\section*{Algebraic accumulation layer at a low-barrier contact}

A contact with a low electron barrier fills the adjoining undoped semiconductor with electrons. Their density $n(x)$ follows from Poisson's equation and Boltzmann statistics. The result derived below is
\begin{equation}
n(x)=\frac{n_s}{\left(1+\dfrac{x}{\sqrt2\,L_s}\right)^{2}},\qquad
L_s=\sqrt{\frac{\varepsilon kT}{q^2 n_s}},
\label{eq:result}
\end{equation}
where $n_s$ is the density at the contact. For $x\gg L_s$ the density approaches $2\varepsilon kT/(q^2x^2)$, which contains no property of the contact.

\subsection*{Premises and conventions}

SI units are used. The contact lies at $x=0$ and the semiconductor fills $x>0$. The elementary charge $q$ is positive, $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity, and a prime denotes $d/dx$. The electrostatic potential $\phi(x)$ is zero at the contact.

\begin{enumerate}
\item The semiconductor is a uniform half-space, and all quantities depend on $x$ alone. This is the meaning of ``thick'' here.
\item The system is in thermal equilibrium, so the Fermi level $E_F$ does not depend on $x$.
\item The electrons are nondegenerate, and the conduction-band edge $E_c$ follows the electrostatic potential: $E_c(x)=E_c(0)-q\phi(x)$.
\item The space charge consists of electrons. Holes and fixed charge are left out at first; the effect of nondegenerate holes and of a uniform density of net donors is bounded in a later section.
\item The contact fixes $n(0)=n_s$.
\item The electric field vanishes as $x\to\infty$.
\end{enumerate}

\subsection*{The equation for the band bending}

Measure the rise of the band edge in units of $kT$:
\begin{equation}
u(x)=\frac{E_c(x)-E_c(0)}{kT}=-\frac{q\phi(x)}{kT},\qquad u(0)=0 .
\end{equation}
With a constant Fermi level, Boltzmann statistics give
\begin{equation}
n(x)=n_s\,e^{-u(x)} .
\label{eq:boltz}
\end{equation}
The charge density is $\rho=-qn$, so Poisson's equation $\varepsilon\phi''=-\rho$ reads $\phi''=qn/\varepsilon$. Multiplication by $-q/kT$ and insertion of \eqref{eq:boltz} yield
\begin{equation}
u''=-\frac{q^2n_s}{\varepsilon kT}\,e^{-u}=-\frac{e^{-u}}{L_s^2}.
\label{eq:pb}
\end{equation}

\subsection*{First integration}

Multiply \eqref{eq:pb} by $u'$. The left side is the derivative of $u'^2/2$, and the right side is the derivative of $e^{-u}/L_s^2$. Hence
\begin{equation}
\tfrac12u'^2=\frac{e^{-u}}{L_s^2}+C .
\label{eq:first}
\end{equation}

The constant $C$ follows from the vanishing field at infinity, in three steps.

\begin{itemize}
\item By \eqref{eq:pb}, $u''<0$, so $u'$ decreases strictly. Since it decreases towards zero, $u'>0$ at every finite $x$, and $u$ increases.
\item Suppose $u$ stayed below some finite bound $U$. Then $u''\le-e^{-U}/L_s^2$ everywhere, and $u'$ would fall without limit. This contradicts $u'\to0$, so $u\to\infty$.
\item Both $u'$ and $e^{-u}$ therefore vanish as $x\to\infty$, and \eqref{eq:first} gives $C=0$.
\end{itemize}

With the positive root,
\begin{equation}
u'=\frac{\sqrt2}{L_s}\,e^{-u/2}.
\label{eq:slope}
\end{equation}

\subsection*{Second integration}

Separate the variables in \eqref{eq:slope} and integrate from the contact, where $u=0$:
\begin{equation}
x=\frac{L_s}{\sqrt2}\int_0^{u}e^{v/2}\,dv=\sqrt2\,L_s\left(e^{u/2}-1\right).
\label{eq:xofu}
\end{equation}
Define $\lambda=\sqrt2\,L_s$. Then $e^{u/2}=1+x/\lambda$, and the band edge rises logarithmically:
\begin{equation}
E_c(x)-E_c(0)=2kT\ln\left(1+\frac{x}{\lambda}\right).
\end{equation}
Insertion of $e^{-u}=(1+x/\lambda)^{-2}$ into \eqref{eq:boltz} gives \eqref{eq:result}.

Gauss's law provides a check. The number of electrons per area is
\begin{equation}
\int_0^\infty n\,dx=n_s\lambda .
\end{equation}
The field at the contact is $-\phi'(0)=(kT/q)\,u'(0)=2kT/(q\lambda)$. Multiplied by $\varepsilon/q$, it gives $2\varepsilon kT/(q^2\lambda)$. This equals $n_s\lambda$, because $n_s\lambda^2=2\varepsilon kT/q^2$.

\subsection*{Far from the contact}

The same identity, $n_s\lambda^2=2\varepsilon kT/q^2$, turns \eqref{eq:result} into
\begin{equation}
n(x)=\frac{2\varepsilon kT}{q^2\,(x+\lambda)^2}.
\label{eq:shift}
\end{equation}
The contact enters through $\lambda$, which shifts the origin of an inverse-square law. For $x\gg\lambda$ the shift drops out:
\begin{equation}
n(x)\to n_\infty(x)=\frac{2\varepsilon kT}{q^2x^2}.
\label{eq:far}
\end{equation}
Since $\lambda>0$, $n(x)<n_\infty(x)$ at every $x$. The relative difference is bounded by
\begin{equation}
1-\frac{n}{n_\infty}=1-\left(1+\frac{\lambda}{x}\right)^{-2}<\frac{2\lambda}{x}.
\end{equation}
To see this, set $y=\lambda/x$ and note that $(1-2y)(1+y)^2=1-3y^2-2y^3<1$.

To make the role of the barrier explicit, let $\Phi=E_c(0)-E_F$ and let $N_c$ be the effective density of states of the conduction band. Then $n_s=N_ce^{-\Phi/kT}$, so $\lambda$ is proportional to $e^{\Phi/2kT}$. At fixed temperature and position, \eqref{eq:shift} gives
\begin{equation}
\frac{\partial\ln n}{\partial\Phi}=-\frac{1}{kT}\,\frac{\lambda}{x+\lambda}.
\label{eq:sens}
\end{equation}
At the contact this is the Boltzmann sensitivity $-1/kT$. For $x\gg\lambda$ it tends to zero.

\subsection*{Bound on the effect of holes and residual donors}

Now add nondegenerate holes of density $p$ and a uniform density $N_D\ge0$ of fixed, singly charged net donors. Let $\tilde n(x)$ be the electron density in this extended model, with the same value $n_s$ at the contact. Deep in the semiconductor the charge vanishes, so the bulk densities obey $n_b=p_b+N_D$. Take $n_s>n_b$. Equation \eqref{eq:pb} becomes
\begin{equation}
n_sL_s^2\,u''=-(\tilde n-p-N_D),\qquad \tilde n=n_se^{-u},\quad p=p(0)\,e^{u}.
\end{equation}
Multiply by $u'$ and use $\tilde n'=-\tilde n u'$ and $p'=pu'$. The right side is then the derivative of $\tilde n+p+N_Du$. With $u'\to0$ in the bulk, and with the remaining band bending equal to $\ln(\tilde n/n_b)$, integration gives
\begin{equation}
\tfrac12n_sL_s^2u'^2=\tilde n+p-n_b-p_b-N_D\ln\frac{\tilde n}{n_b}.
\label{eq:general}
\end{equation}
The right side is zero at $\tilde n=n_b$. Its derivative with respect to $\tilde n$ is $(\tilde n-p-N_D)/\tilde n$, which is positive for $\tilde n>n_b$. Hence $u'$ does not change sign, and $\tilde n$ falls monotonically from $n_s$ to $n_b$.

Write the right side of \eqref{eq:general} as $\tilde n(1-\delta)$. Because $0\le p\le p_b\le n_b$ and $0\le N_D\le n_b$,
\begin{equation}
0\le\delta\le\eta(\tilde n),\qquad
\eta(\tilde n)=\frac{n_b}{\tilde n}\left(2+\ln\frac{\tilde n}{n_b}\right).
\label{eq:eta}
\end{equation}
With $r=n_b/\tilde n\le1$, $\eta=r(2-\ln r)$ has the derivative $1-\ln r>0$. So $\eta$ grows as the density falls, and on the path from the contact to a given density it is largest at the end.

The slope $u'$ is the value in \eqref{eq:slope} times $\sqrt{1-\delta}$. Let $x(n)$ be the position at which \eqref{eq:result} reaches a density $n>n_b$, and $\tilde x(n)$ the position in the extended model. Integration of $dx=du/u'$ gives, for $\eta(n)<1$,
\begin{equation}
x(n)\le\tilde x(n)\le\frac{x(n)}{\sqrt{1-\eta(n)}} .
\label{eq:position}
\end{equation}
The left inequality and the monotonic fall give $\tilde n(x)\ge n(x)$ at fixed $x$. Apply the right inequality to the density $\tilde n(x)$, for which $\eta(\tilde n(x))\le\eta(n(x))$. The result is
\begin{equation}
n(x)\le\tilde n(x)\le n\!\left(x\sqrt{1-\eta(n(x))}\right).
\label{eq:bracket}
\end{equation}
The algebraic law thus holds where $\eta\ll1$, and its far form \eqref{eq:far} also needs $x\gg\lambda$.

\subsection*{Illustration: a model Yb contact on high-purity Ge}

Take $T=$ 100 K and the position $x=$ 2000 nm. The static dielectric constant of Ge is 16.2 (compiled value, Ioffe Institute, 300 K). The model assumes the same value at 100 K. It also assumes $N_c=$ 2 × 10¹⁸ cm$^{-3}$ and a bulk electron density $n_b=$ 10¹⁰ cm$^{-3}$. The Yb contact enters through $\Phi$ alone, for which two values are assumed: 0.05 eV and 0.03 eV. The numbers below are therefore results of the model.

The Boltzmann premise can be checked first. For a state at energy $E$, the Boltzmann factor exceeds the Fermi--Dirac occupation by the fraction $e^{-(E-E_F)/kT}$. In the conduction band this is at most $e^{-\Phi/kT}=n_s/N_c$, which is 3.1 \% for the lower barrier and smaller for the higher one.

Equations \eqref{eq:result} and \eqref{eq:bracket} give the following values, with densities in cm$^{-3}$.

\begin{center}
\begin{tabular}{lllll}
$\Phi$ (eV) & $n_s$ & $L_s$ (nm) & $n(x)$ & upper bound on $\tilde n(x)$\\
\hline
0.05 & 6.04 × 10¹⁵ & 35.7 & 3.67 × 10¹² & 3.75 × 10¹²\\
0.03 & 6.15 × 10¹⁶ & 11.2 & 3.80 × 10¹² & 3.88 × 10¹²
\end{tabular}
\end{center}

The far form \eqref{eq:far} gives $n_\infty(x)=$ 3.86 × 10¹² cm$^{-3}$ for both barriers. Lowering the barrier multiplies the density at the contact by 10.2, but multiplies $n(x)$ from \eqref{eq:result} at $x=$ 2000 nm by 1.03.

The density curves for the two barriers lie far apart near the contact and merge into the common line $n_\infty(x)$ far from it, the curve for the lower barrier sooner. Plotted are $n(x)$ from \eqref{eq:result} for $\Phi=$ 0.05 eV and 0.03 eV and the far form \eqref{eq:far}, with $T=$ 100 K, $\varepsilon_r=$ 16.2 and $N_c=$ 2 × 10¹⁸ cm$^{-3}$ held fixed.

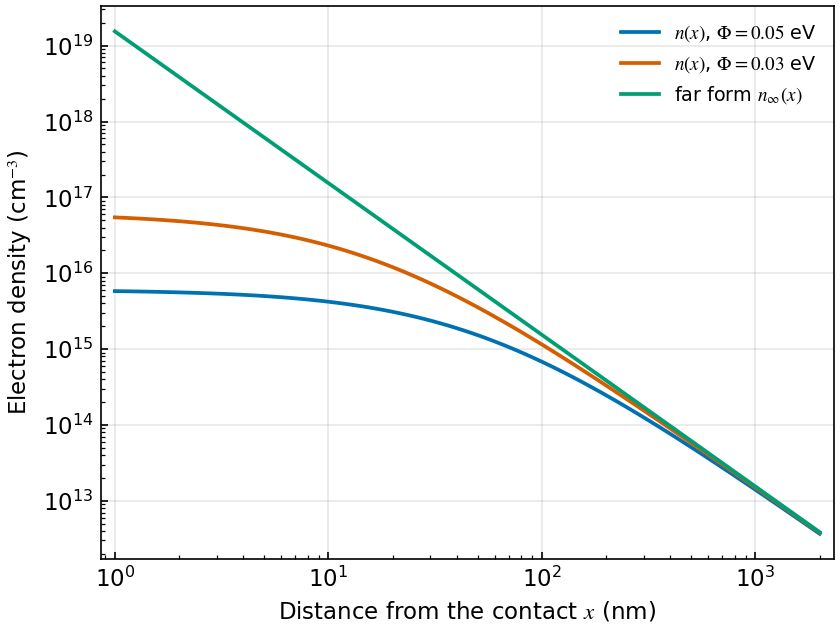

